# Appendix: Exactness and regression bias in density-matrix downfolding

## A.1 Premises and notation

Let $\hat H$ be a Hermitian operator on a finite-dimensional complex Hilbert space, with eigenvalues $E_1\le E_2\le\dots\le E_{\max}$. The low-energy space $\mathcal L$ is spanned by the lowest $N$ eigenvectors, and we require a gap $\Delta=E_{N+1}-E_N>0$. Let $P$ project onto $\mathcal L$ and let $Q=1-P$. Since $\mathcal L$ is spanned by eigenvectors,

$$P\hat HQ=Q\hat HP=0. \tag{1}$$

States are normalized. For an operator $\hat X$ we write $X[\psi]=\langle\psi|\hat X|\psi\rangle$, and for the energy $E[\psi]=\langle\psi|\hat H|\psi\rangle$. These expectation values are taken to be free of statistical error, as in the limit of an infinitely long variational Monte Carlo run for each state.

The descriptors $\hat d_1,\dots,\hat d_m$ are Hermitian one- and two-body operators. Their values $d_i[\psi]$, collected in the column vector $\mathbf d[\psi]$, are therefore linear functions of the one- and two-body reduced density matrices of $\psi$. With real coefficients $g_0$ and $\mathbf g=(g_1,\dots,g_m)^{\mathsf T}$, the effective Hamiltonian and the residual operator are

$$\hat H_{\rm eff}=g_0+\sum_{i=1}^m g_i\hat d_i,\qquad \hat R=\hat H-\hat H_{\rm eff}. \tag{2}$$

Thus $R[\psi]=E[\psi]-g_0-\mathbf g\cdot\mathbf d[\psi]$. We call the model *exact on* $\mathcal L$ when $P\hat H_{\rm eff}P=P\hat HP$, that is, when $P\hat RP=0$.

## A.2 The exactness theorem

**Theorem.** The model is exact on $\mathcal L$ if and only if

$$E[\phi]=g_0+\mathbf g\cdot\mathbf d[\phi]\quad\text{for all }\phi\in\mathcal L. \tag{3}$$

**Proof.** For $\phi\in\mathcal L$ we have $P\phi=\phi$, so $R[\phi]=\langle\phi|P\hat RP|\phi\rangle$. Hence $P\hat RP=0$ implies (3).

For the converse, choose an orthonormal basis $|\alpha\rangle$ of $\mathcal L$ and put $R_{\alpha\beta}=\langle\alpha|\hat R|\beta\rangle$. Equation (3) applied to the basis vectors gives $R_{\alpha\alpha}=0$. For $\alpha<\beta$, Hermiticity gives

$$R\!\left[\frac{|\alpha\rangle+|\beta\rangle}{\sqrt2}\right]=\frac{R_{\alpha\alpha}+R_{\beta\beta}}2+\operatorname{Re}R_{\alpha\beta},\qquad R\!\left[\frac{|\alpha\rangle+i|\beta\rangle}{\sqrt2}\right]=\frac{R_{\alpha\alpha}+R_{\beta\beta}}2-\operatorname{Im}R_{\alpha\beta}. \tag{4}$$

Both left-hand sides vanish by (3), so $R_{\alpha\beta}=0$. Every matrix element of $\hat R$ within $\mathcal L$ is then zero. ∎

The proof used $N+N(N-1)=N^2$ states, which therefore suffice to establish exactness. For $N\ge2$ an eigenbasis of $\hat H$ does not suffice: the nonzero operator $|1\rangle\langle2|+|2\rangle\langle1|$ has zero expectation value in every basis state. Two exact models differ by a combination of $P$ and the $P\hat d_iP$ that vanishes, so the coefficients are unique if these $m+1$ operators are linearly independent.

The theorem has a quantitative form. Define

$$\varepsilon=\max_{\phi\in\mathcal L}|R[\phi]|, \tag{5}$$

which is the largest modulus of an eigenvalue of $P\hat RP$. The expectation values of $\hat H$ and $\hat H_{\rm eff}$ differ by at most $\varepsilon$ throughout $\mathcal L$. By the Courant–Fischer min–max theorem, the ordered eigenvalues of $P\hat H_{\rm eff}P$ on $\mathcal L$ then differ from $E_1,\dots,E_N$ by at most $\varepsilon$.

Exactness concerns the projected operator. By (1), $\hat RP=P\hat RP-Q\hat H_{\rm eff}P$. The stronger statement that $\hat H_{\rm eff}\phi=\hat H\phi$ for all $\phi\in\mathcal L$ therefore requires both (3) and $Q\hat H_{\rm eff}P=0$.

A three-level example shows that the second condition does not follow from the first. In a basis $e_1,e_2,e_3$ take

$$\hat H=\begin{pmatrix}-g&0&0\\0&g&0\\0&0&\omega\end{pmatrix},\qquad \hat d=\begin{pmatrix}-1&0&a\\0&1&0\\a&0&0\end{pmatrix}, \tag{6}$$

with $\omega>g>0$ and real $a\ne0$. The model $\hat H_{\rm eff}=g\hat d$ is exact on the span of $e_1$ and $e_2$. Its lowest eigenvalue in the full space is nevertheless $-g(1+\sqrt{1+4a^2})/2$, which lies below $E_1=-g$.

## A.3 High-energy admixture

Consider a state with a component outside $\mathcal L$,

$$\psi=\sqrt{1-\eta^2}\,\phi+\eta\,\chi,\qquad P\phi=\phi,\quad Q\chi=\chi,\quad 0\le\eta<1, \tag{7}$$

where the relative phase is absorbed in $\chi$. For any Hermitian $\hat X$, expansion of the expectation value gives

$$X[\psi]=(1-\eta^2)X[\phi]+2\eta\sqrt{1-\eta^2}\,\operatorname{Re}\langle\phi|\hat X|\chi\rangle+\eta^2X[\chi]. \tag{8}$$

For $\hat X=\hat H$ the cross term vanishes by (1), leaving

$$E[\psi]-E[\phi]=\eta^2\left(E[\chi]-E[\phi]\right). \tag{9}$$

Because $E_1\le E[\phi]\le E_N$ and $E_{N+1}\le E[\chi]\le E_{\max}$,

$$\eta^2\Delta\le E[\psi]-E[\phi]\le\eta^2(E_{\max}-E_1). \tag{10}$$

The energy bias is thus positive for $\eta>0$ and quadratic in the amplitude. The product $\eta^2\Delta$ is its lower bound, reached when $\phi$ and $\chi$ are the eigenstates on the two sides of the gap.

The descriptors need not satisfy an equation like (1). With $x_i=\operatorname{Re}\langle\phi|\hat d_i|\chi\rangle$, Eq. (8) reads

$$\mathbf d[\psi]=(1-\eta^2)\,\mathbf d[\phi]+2\eta\sqrt{1-\eta^2}\,\mathbf x+\eta^2\,\mathbf d[\chi]. \tag{11}$$

A descriptor with $x_i\ne0$ therefore shifts at first order in $\eta$.

## A.4 The least-squares fit

An ensemble is a probability distribution over states; a finite sample with equal weights is a special case. An overbar denotes the ensemble mean, and $\operatorname{cov}(X,Y)=\overline{XY}-\overline X\,\overline Y$. The descriptor covariance matrix is $C_{ij}=\operatorname{cov}(d_i,d_j)$. We require that no nontrivial linear combination of the descriptor values be constant over the ensemble, which makes $C$ positive definite.

The fitted coefficients $\tilde g_0,\tilde{\mathbf g}$ are the values of $h_0,\mathbf h$ that minimize

$$F=\overline{(E-h_0-\mathbf h\cdot\mathbf d)^2}.$$

Take any reference coefficients $g_0,\mathbf g$, with residual $R$. Put $\delta_0=h_0-g_0$, $\boldsymbol\delta=\mathbf h-\mathbf g$ and $\mathbf w=\operatorname{cov}(\mathbf d,R)$. The quantity being squared is $R-\delta_0-\boldsymbol\delta\cdot\mathbf d$, and its mean square is its squared mean plus its variance:

$$F=(\overline R-\delta_0-\boldsymbol\delta\cdot\overline{\mathbf d})^2+\operatorname{var}R-2\boldsymbol\delta\cdot\mathbf w+\boldsymbol\delta^{\mathsf T}C\boldsymbol\delta.$$

The first term is removed by choosing $\delta_0=\overline R-\boldsymbol\delta\cdot\overline{\mathbf d}$, so the fitted residual has zero mean. Completing the square in the other terms gives

$$F=\operatorname{var}R-\mathbf w^{\mathsf T}C^{-1}\mathbf w+(\boldsymbol\delta-C^{-1}\mathbf w)^{\mathsf T}C\,(\boldsymbol\delta-C^{-1}\mathbf w).$$

Since $C$ is positive definite, the minimum is unique. Writing its value as $\sigma^2$, we obtain

$$\tilde{\mathbf g}-\mathbf g=C^{-1}\operatorname{cov}(\mathbf d,R),\qquad \sigma^2=\operatorname{var}R-\mathbf w^{\mathsf T}C^{-1}\mathbf w. \tag{12}$$

If the reference model is exact and the ensemble lies in $\mathcal L$, then $R=0$ in every sampled state, and the fit returns $\mathbf g$ with $\sigma=0$. The next two sections drop these two conditions in turn.

## A.5 Bias from an omitted descriptor

Let the ensemble lie in $\mathcal L$, and suppose that the exact model contains one further term $g'\hat d'$, with $g'\ne0$, which is left out of the fit. The theorem gives $E=g_0+\mathbf g\cdot\mathbf d+g'd'$ on $\mathcal L$, so the residual of the truncated model is $R=g'd'$. Substitution in (12) yields

$$\boxed{\tilde{\mathbf g}-\mathbf g=g'\,C^{-1}\operatorname{cov}(\mathbf d,d')} \tag{13}$$

The vector $\mathbf b=C^{-1}\operatorname{cov}(\mathbf d,d')$ consists of the regression slopes of $d'$ on the retained descriptors. The residual left after the fit, and its mean square, are

$$\tilde R=g'\left[d'-\overline{d'}-\mathbf b\cdot(\mathbf d-\overline{\mathbf d})\right],\qquad \sigma^2=g'^2\left(\operatorname{var}d'-\mathbf b^{\mathsf T}C\,\mathbf b\right). \tag{14}$$

The slopes are unbiased if and only if $d'$ is uncorrelated with every retained descriptor. The residual vanishes if and only if $d'$ is an affine function of $\mathbf d$ over the ensemble, and this can happen with $\mathbf b\ne0$. A fit with $\sigma=0$ can therefore be biased. Equation (13) holds for the underlying distribution as well as for a finite sample, so drawing more states from that distribution does not remove the bias. By the linearity of (12) in $R$, the biases from several omitted descriptors add.

## A.6 Bias from admixture

Now let the model be exact on $\mathcal L$, but let the sampled states have the form (7). Apply (8) to $\hat R$. The first term vanishes by exactness. In the cross term, $\hat H$ drops out by (1) and the constant $g_0$ by orthogonality, so

$$R[\psi]=-2\eta\sqrt{1-\eta^2}\;\mathbf g\cdot\mathbf x+\eta^2R[\chi]. \tag{15}$$

Take a common amplitude $\eta$ and a distribution of pairs $(\phi,\chi)$ that does not depend on it. Write $\mathbf d^0=\mathbf d[\phi]$, and let its covariance matrix $C_0$ be positive definite. Equation (11) gives $\mathbf d=\mathbf d^0+O(\eta)$ and $C=C_0+O(\eta)$. Inserting (15) in (12), we find

$$\tilde{\mathbf g}-\mathbf g=-2\eta\,C_0^{-1}\operatorname{cov}(\mathbf d^0,\mathbf x)\,\mathbf g+O(\eta^2), \tag{16}$$

where $\operatorname{cov}(\mathbf d^0,\mathbf x)$ is the matrix with entries $\operatorname{cov}(d^0_i,x_j)$. The coefficients can thus be biased at first order although the energies are biased at second order.

In example (6), sample $\phi=e_1$ and $\phi=e_2$ with equal weights and take $\chi=e_3$. The two energies differ by $2g(1-\eta^2)$ and the two descriptor values by $2(1-\eta^2)-2a\eta\sqrt{1-\eta^2}$. Their ratio is $\tilde g=g(1+a\eta)+O(\eta^2)$, in agreement with (16) for $C_0=1$ and $\operatorname{cov}(d^0,x)=-a/2$.

Either of two conditions removes the first-order term. The first is $Q\hat H_{\rm eff}P=0$, which makes $\mathbf g\cdot\mathbf x=0$ in (15). The second is that $\chi$ and $-\chi$ be equally probable for each $\phi$. Under this change of sign $\mathbf x$ is odd, while $\mathbf d^0$, $\mathbf d[\chi]$ and $R[\chi]$ are even, so all covariances between the two groups vanish. Equations (11), (12) and (15) then give $C=C_0+O(\eta^2)$ and

$$\tilde{\mathbf g}-\mathbf g=\eta^2C_0^{-1}\left[\operatorname{cov}(\mathbf d^0,R[\chi])-4\operatorname{cov}(\mathbf x,\mathbf x)\,\mathbf g\right]+O(\eta^4). \tag{17}$$

## A.7 The uniform ensemble

The covariances reduce to traces when $\phi$ is distributed uniformly over the unit sphere of $\mathcal L$. In this section operators are projected onto $\mathcal L$ before they are multiplied, and $\tau(\hat X)=\operatorname{tr}\hat X/N$.

Let $\zeta$ have $N$ independent, circular complex Gaussian components of zero mean and unit variance. Its direction $\phi=\zeta/|\zeta|$ is uniform and independent of $|\zeta|$. Wick's theorem gives

$$\overline{\langle\zeta|\hat X|\zeta\rangle\langle\zeta|\hat Y|\zeta\rangle}=\operatorname{tr}\hat X\operatorname{tr}\hat Y+\operatorname{tr}(\hat X\hat Y).$$

By independence, the left-hand side equals $\overline{|\zeta|^4}\;\overline{X[\phi]Y[\phi]}$, and the choice $\hat X=\hat Y=1$ shows that $\overline{|\zeta|^4}=N(N+1)$. In the same way $\overline{X[\phi]}=\tau(\hat X)$. Subtracting the product of the means gives

$$\operatorname{cov}(X,Y)=\frac{c_\tau(X,Y)}{N+1},\qquad c_\tau(X,Y)=\tau(\hat X\hat Y)-\tau(\hat X)\tau(\hat Y). \tag{18}$$

The factor $N+1$ cancels in (13). The fitted residual has zero mean, so by (18) the mean square eigenvalue of its operator is $(N+1)\sigma^2$. The largest squared eigenvalue lies between this mean and $N$ times this mean. The error (5) of the fitted model therefore obeys

$$\sqrt{N+1}\,\sigma\le\varepsilon\le\sqrt{N(N+1)}\,\sigma. \tag{19}$$

For this ensemble, $\sigma=0$ is equivalent to exactness.

## A.8 Illustration: graphene π electrons with on-site $U$

### The model

Take a periodic $2\times2$ cell of the honeycomb lattice with one π orbital per site. It has $M=8$ sites, coordination number $z=3$ and $N_b=Mz/2=12$ bonds, and we place $M/2$ electrons of each spin $\nu$ in it. With $\hat n_j=\hat n_{j\uparrow}+\hat n_{j\downarrow}$ and each bond $\langle jl\rangle$ counted once, define

$$\hat K=-\sum_{\langle jl\rangle,\nu}\left(\hat c^\dagger_{j\nu}\hat c_{l\nu}+\text{h.c.}\right),\qquad \hat D=\sum_j\hat n_{j\uparrow}\hat n_{j\downarrow},\qquad \hat W=\sum_{\langle jl\rangle}\hat n_j\hat n_l.$$

A two-level system with states $|0\rangle$ and $|1\rangle$ represents an excitation outside the π orbitals:

$$\hat H=t\hat K+U\hat D+V\hat W+\Omega\,|1\rangle\langle1|. \tag{20}$$

We assume $t$ = 3 eV, $U$ = 10 eV, $V$ = 4 eV and $\Omega$ = 250 eV. All numbers below belong to this model.

The adjacency matrix $A$ of the cell has eigenvalues $\pm|1+e^{i\theta_1}+e^{i\theta_2}|$ with $\theta_1,\theta_2\in\{0,\pi\}$, namely $\pm3$ once and $\pm1$ three times. With four electrons of each spin, $|K|\le2(3+1+1+1)=12$, and $0\le D\le4$. Half filling implies $\sum_j(\hat n_j-1)=0$, so

$$\hat W=N_b+\sum_{\langle jl\rangle}(\hat n_j-1)(\hat n_l-1), \tag{21}$$

and $|W-N_b|\le12$. The π spectrum therefore has a width of at most $2\cdot12\,t+4U+2N_bV$ = 208 eV, and $\Delta$ is at least 42 eV. Thus $\mathcal L$ consists of all π states combined with $|0\rangle$, and its dimension is $N=\binom{M}{M/2}^2$ = 4900.

We fit a Hubbard model with descriptors $K$ and $D$. The omitted descriptor is $d'=W$, with $g'=V$.

### Uniform sampling of $\mathcal L$

In the occupation-number basis, $\hat D$ and $\hat W$ are diagonal and $\hat K$ has zero diagonal. Hence $c_\tau(K,D)=c_\tau(K,W)=0$, the matrix $C$ is diagonal, and (13) gives $\tilde t=t$.

The remaining traces are averages over configurations. Put $s_j=2n_{j\uparrow}-1$ and $u_j=2n_{j\downarrow}-1$. These are two independent sets of signs, each summing to zero, and

$$D=\frac M4+\frac14\sum_js_ju_j,\qquad W=N_b+\frac14\Big[\sum_{\langle jl\rangle}(s_js_l+u_ju_l)+\sum_{j,l}A_{jl}s_ju_l\Big].$$

Multiply $\sum_js_j=0$ by one sign, or by three signs on distinct sites, and average. By permutation symmetry, the product of two distinct signs has mean $-1/(M-1)$, and the product of four has mean $3/[(M-1)(M-3)]$. It follows that $\overline D=M/4$ and $\overline W=N_b[1-1/(2M-2)]$.

The matrix $\Gamma_{jl}=\tau(s_js_l)$ is $M/(M-1)$ times the projector orthogonal to the uniform vector. On that vector $A$ has eigenvalue $z$, and $\operatorname{tr}A=0$, $\operatorname{tr}A^2=Mz$. Terms bilinear in $s$ and $u$ average to zero over either set, so they are uncorrelated with the same-spin sums. Therefore

$$c_\tau(D,D)=\frac{\operatorname{tr}\Gamma^2}{16}=\frac{M^2}{16(M-1)},\qquad c_\tau(D,W)=\frac{\operatorname{tr}(\Gamma A\Gamma)}{16}=-\frac{zM^2}{16(M-1)^2}. \tag{22}$$

Their ratio is the slope $b_D=-z/(M-1)$, and (13) gives

$$\tilde U=U-\frac{z}{M-1}\,V=U-\frac37V. \tag{23}$$

The residual (14) also requires $c_\tau(W,W)$. Among ordered pairs of bonds, $N_b$ are identical, $2N_b(z-1)$ share one site and $N_b(N_b-2z+1)$ are disjoint. Each same-spin sum thus has variance

$$v=N_b-\frac{2N_b(z-1)}{M-1}+\frac{3N_b(N_b-2z+1)}{(M-1)(M-3)}-\frac{N_b^2}{(M-1)^2}.$$

The opposite-spin sum has variance $\operatorname{tr}(A\Gamma A\Gamma)=z(M-z)M^2/(M-1)^2$. Adding $2v$ and dividing by 16, we obtain

$$c_\tau(W,W)=\frac{zM^2}{16(M-1)^2}\left[\frac{(M-2)(M-1-z)}{M-3}+M-z\right], \tag{24}$$

and $\sigma^2=V^2[c_\tau(W,W)-b_D^2\,c_\tau(D,D)]/(N+1)$.

### Uniform sampling of a subspace

Let $\mathcal S\subset\mathcal L$ be spanned by two kinds of configuration: those with every site singly occupied, and those with one doubly occupied site next to one empty site and all other sites singly occupied. Equation (18) applies with $\mathcal S$ in place of $\mathcal L$. The matrix $C$ is again diagonal, and it is positive definite because $\hat K$ connects the two kinds and $\hat D$ distinguishes them.

By (21), $W=N_b-D$ in each of these configurations, and hence in every state of $\mathcal S$. Equations (13) and (14) give $\tilde t=t$, $\tilde U=U-V$ and $\sigma=0$.

### Admixture and results

Let $\chi$ be the state $\phi$ with the two-level system raised to $|1\rangle$. The descriptors are then unchanged, and (9) gives an energy shift $\eta^2\Omega$. We assume a state-dependent amplitude, $\eta^2=\lambda D[\phi]$ with $\lambda$ = 0.001, so that $\eta$ is at most 0.0632.

The residual in (12) becomes $R=VW+\lambda\Omega D$. Its new term is proportional to a retained descriptor. In both ensembles it therefore raises $\tilde U$ by $\lambda\Omega$ = 0.25 eV and leaves $\tilde t$ and $\sigma$ unchanged.

To test each fit made without admixture, we evaluate (14) in the charge-ordered configuration that has one sublattice doubly occupied, for which $D=4$ and $W=0$.

| Quantity | Uniform on $\mathcal L$ | Uniform on $\mathcal S$ |
|---|---|---|
| Slope $b_D$ | $-3/7$ | $-1$ |
| $\tilde U$ without admixture (eV) | 8.29 | 6 |
| $\tilde U$ with admixture (eV) | 8.54 | 6.25 |
| Root-mean-square residual $\sigma$ (eV) | 0.0866 | 0 |
| $\tilde R$ in the charge-ordered state (eV) | −41.1 | −32 |

Both fits return less than the on-site coefficient of 10 eV in (20), and they differ from each other by 2.29 eV through the choice of ensemble alone. For the ensemble on $\mathcal L$, the residual of 0.0866 eV implies by (19) that $\varepsilon$ is at least 6.06 eV. The fit on $\mathcal S$ reproduces every sampled energy, yet it overestimates the energy of the charge-ordered state by 32 eV. It satisfies (3) on $\mathcal S$ and is not exact on $\mathcal L$.

How far does the fitted $\tilde U$ move from $U$ as the omitted interaction grows? The plot shows $\tilde U$ against $V$ for both ensembles at fixed $U$ = 10 eV and $\Omega$ = 250 eV, without admixture and with $\lambda$ = 0.001. Without admixture both lines start from $U$ and fall, with slope $-3/7$ on $\mathcal L$ and $-1$ on $\mathcal S$, so the fit with $\sigma=0$ is the more biased one; admixture raises each line by 0.25 eV at every $V$.

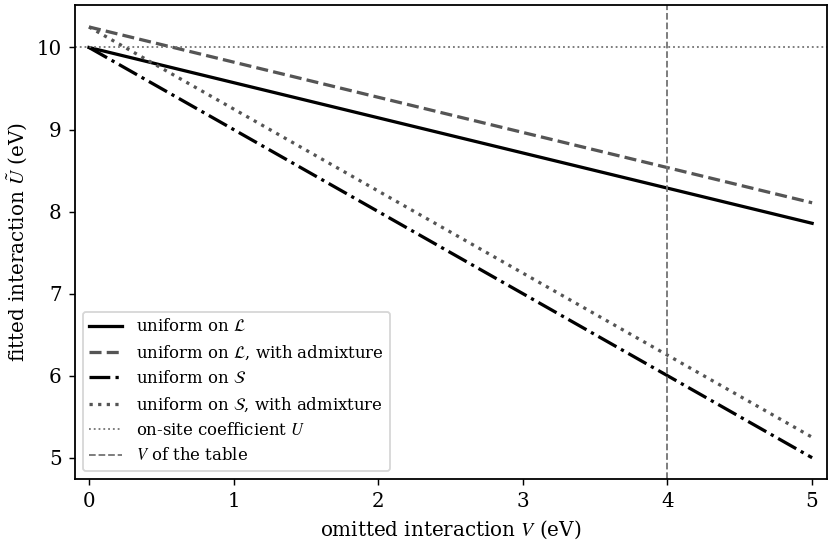

